\section*{Residual depletion after wafer rotation}

Gas flows along $x$ over a wafer of radius $a$. The origin is the wafer centre, and $x$ is positive downstream. The symbol $R$ denotes the local film growth rate in thickness per time, and $R_0$ is its value at the centre of a stationary wafer. At each question marked \emph{Predict}, stop and commit to an answer before reading on.

\subsection*{Problem 1: The stationary profile}

A precursor of concentration $C(x)$, mixed across a channel of height $H$, moves at constant speed $u$. The lower surface consumes it at the flux $kC$, with the same constant $k$ everywhere. Diffusion along $x$ is left out of the model, and $R$ is proportional to $kC$. Find $R(x)$ and the ratio of the rates at the upstream and downstream edges.

\textbf{Solution.} Per unit channel width, the precursor lost from the gas over a length $dx$ equals the amount consumed there:
\begin{equation}
uH\,\frac{dC}{dx}=-kC .
\end{equation}
Integration from the centre gives
\begin{equation}
R(x)=R_0\,e^{-x/L},\qquad L=\frac{uH}{k}.
\end{equation}
The length $L$ is the depletion length. The edges lie at $x=-a$ and $x=a$, so
\begin{equation}
\frac{R(-a)}{R(a)}=e^{2a/L}.
\end{equation}

\emph{Predict: the wafer now turns about its centre. Will two points at the same radius end with the same thickness?}

\subsection*{Problem 2: What a rotating point collects}

The wafer turns at constant angular speed $\Omega$ about the axis through its centre, normal to its surface. The rate field $R(x)$ stays fixed in the reactor and is unchanged by the rotation. Growth lasts a whole number $N$ of revolutions. Find the time-averaged rate at radius $r$.

\textbf{Solution.} A point that starts at azimuth $\varphi$, measured from the downstream direction, has $x(t)=r\cos(\Omega t+\varphi)$. With $T=2\pi N/\Omega$ its thickness is
\begin{equation}
h=\int_0^T R_0\exp\!\left[-\frac{r}{L}\cos(\Omega t+\varphi)\right]dt .
\end{equation}
Substitute $\theta=\Omega t+\varphi$. The integrand has period $2\pi$ and the range covers $N$ periods, so the starting angle drops out:
\begin{equation}
\bar R(r)=\frac{h}{T}=\frac{R_0}{2\pi}\int_0^{2\pi}e^{-z\cos\theta}\,d\theta,\qquad z=\frac{r}{L}.
\end{equation}
Points at equal radius therefore end with equal thickness, and $\bar R$ does not depend on $\Omega$.

\emph{Predict: each point spends as much time upstream as downstream. Is its average rate then equal to $R_0$?}

\subsection*{Problem 3: The angular average}

Evaluate the integral as a power series in $z$ and identify the function.

\textbf{Solution.} Expand the exponential in powers of $z\cos\theta$. The series converges uniformly in $\theta$, so it can be averaged term by term. The shift $\theta\to\theta+\pi$ reverses the sign of $\cos\theta$, so each odd power averages to zero. This removes the linear gradient.

For the even powers, write $\cos\theta=(e^{i\theta}+e^{-i\theta})/2$ and expand by the binomial theorem. The term without a phase factor survives the average:
\begin{equation}
\frac{1}{2\pi}\int_0^{2\pi}\cos^{2m}\theta\,d\theta=\frac{1}{4^m}\binom{2m}{m}=\frac{(2m)!}{4^m(m!)^2}.
\end{equation}
Multiplication by $z^{2m}/(2m)!$ and summation give
\begin{equation}
\frac{\bar R(r)}{R_0}=\sum_{m=0}^{\infty}\frac{(z/2)^{2m}}{(m!)^2}=I_0\!\left(\frac{r}{L}\right),
\end{equation}
where $I_0$ is the modified Bessel function of the first kind of order zero. Its series exceeds 1 for $z>0$, so the average is larger than $R_0$ away from the centre.

\emph{Predict: which feature of the stationary profile, its slope or its curvature, sets the leading excess?}

\subsection*{Problem 4: The leading excess and its bounds}

Find the leading term of $\delta(r)=\bar R(r)/R_0-1$, trace it to the stationary profile, and bound $\delta$ from both sides.

\textbf{Solution.} The $m=1$ term gives
\begin{equation}
\delta(r)=\frac{r^2}{4L^2}+\frac{r^4}{64L^4}+\cdots
\end{equation}
To second order the stationary profile is $R/R_0=1-x/L+x^2/(2L^2)$. On a circle of radius $r$ the average of $x$ is zero and the average of $x^2$ is $r^2/2$. The quadratic term thus yields $r^2/(4L^2)$: the curvature sets the excess. The profile is convex, so the gain on the upstream side outweighs the loss on the downstream side.

All terms of the series are positive, and $1/(m!)^2\le 1/m!$. Hence, for $r>0$,
\begin{equation}
\frac{r^2}{4L^2}<\delta(r)<\exp\!\left(\frac{r^2}{4L^2}\right)-1 .
\end{equation}
Each term with $m\ge1$ grows with $r$, so the film is thinnest at the centre and thickest at the edge.

\emph{Predict: does rotation change the growth rate averaged over the whole wafer?}

\subsection*{Problem 5: Non-uniformity with and without rotation}

Define the non-uniformity $U$ as the difference between the largest and smallest rate, divided by twice the wafer-averaged rate. Compare $U$ for the rotating and the stationary wafer, with $Z=a/L$.

\textbf{Solution.} Rotation replaces the rate on each ring by its average over that ring. The integral over each ring is unchanged, so both wafers have the same area average:
\begin{equation}
\frac{\langle R\rangle}{R_0}=\frac{2}{a^2}\int_0^a I_0\!\left(\frac{r}{L}\right)r\,dr=\frac{2I_1(Z)}{Z}.
\end{equation}
The integral follows from $\frac{d}{dz}[zI_1(z)]=zI_0(z)$. The extremes are $R_0I_0(Z)$ and $R_0$ with rotation, and $R_0e^{Z}$ and $R_0e^{-Z}$ without it. Therefore
\begin{equation}
U_{\mathrm{rot}}=\frac{Z\,[I_0(Z)-1]}{4I_1(Z)},\qquad
U_{\mathrm{stat}}=\frac{Z\sinh Z}{2I_1(Z)} .
\end{equation}
The area average cancels in the ratio:
\begin{equation}
\frac{U_{\mathrm{rot}}}{U_{\mathrm{stat}}}=\frac{I_0(Z)-1}{2\sinh Z}\;\to\;\frac{a}{8L}\quad\text{to leading order in } \frac{a}{L}.
\end{equation}

\emph{Predict: if $L$ is doubled, by what factor does the leading edge excess fall?} It varies as $1/L^2$, so it falls by a factor of 4.

\subsection*{Problem 6: A silicon-germanium film on a large wafer}

A silicon-germanium film grows on a wafer of diameter 300 mm. Its total growth rate follows the stationary profile of Problem 1 with depletion length 600 mm. The assumed film thickness at the centre is 40 nm.

(a) Find the thickness at the edge with and without rotation.

(b) Find both non-uniformities.

(c) Find the depletion length at which the edge excess after rotation is 0.5\%.

\textbf{Solution.} (a) The radius is $a=150$ mm, so $Z=0.250$. Without rotation the film is 51.4 nm thick at the upstream edge and 31.2 nm at the downstream edge, a ratio of 1.65. With rotation the edge thickness is $h(0)I_0(Z)=40.63$ nm all the way round, which is 0.627 nm more than at the centre.

The plot below shows the film thickness along the wafer diameter parallel to the flow, with and without rotation, for $L=600$ mm and a central thickness of 40 nm. The stationary film thins steadily from the upstream to the downstream edge, while the rotated film is nearly flat and rises slightly and symmetrically towards both edges.

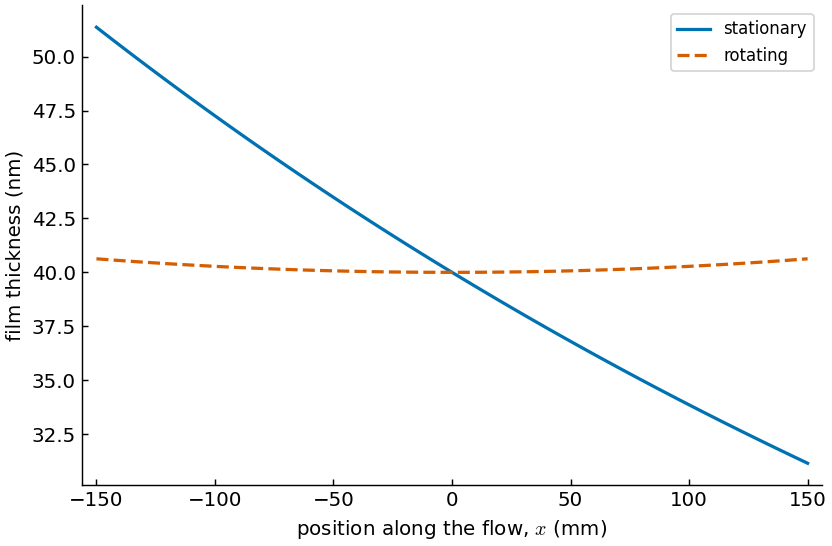

The radial build-up of the excess is:

\begin{center}
\begin{tabular}{ccc}
$r$ (mm) & $I_0(r/L)-1$ (\%) & $r^2/(4L^2)$ (\%)\\
\hline
50 & 0.1737 & 0.1736\\
100 & 0.6957 & 0.6944\\
150 & 1.569 & 1.562
\end{tabular}
\end{center}

At the edge, the bounds of Problem 4 place the excess between 1.562\% and 1.575\%.

(b) The formulas of Problem 5 give
\begin{equation}
U_{\mathrm{stat}}=25.1\,\%,\qquad U_{\mathrm{rot}}=0.778\,\%.
\end{equation}
Their ratio is 0.03105, and the leading form $a/(8L)$ gives 0.03125.

\emph{Predict: if the target in (c) is inserted into the leading formula, will the resulting depletion length be too short or too long?}

(c) Let $\varepsilon$ be the target excess. The leading formula gives
\begin{equation}
L\approx\frac{a}{2\sqrt{\varepsilon}}=1060.7\ \text{mm}.
\end{equation}
The full condition $I_0(a/L)=1+\varepsilon$, solved numerically, gives $L=1061.3$ mm. The leading estimate is too short because it omits positive terms of the excess. Since $I_0$ increases with its argument, any longer depletion length keeps the edge excess below the target.

The residual profile after rotation is thus
\begin{equation}
\bar R(r)=R_0\,I_0\!\left(\frac{r}{L}\right)=R_0\left(1+\frac{r^2}{4L^2}+\cdots\right),
\end{equation}
for an exponential stationary profile fixed in the reactor, constant angular speed about the wafer centre, and a whole number of revolutions.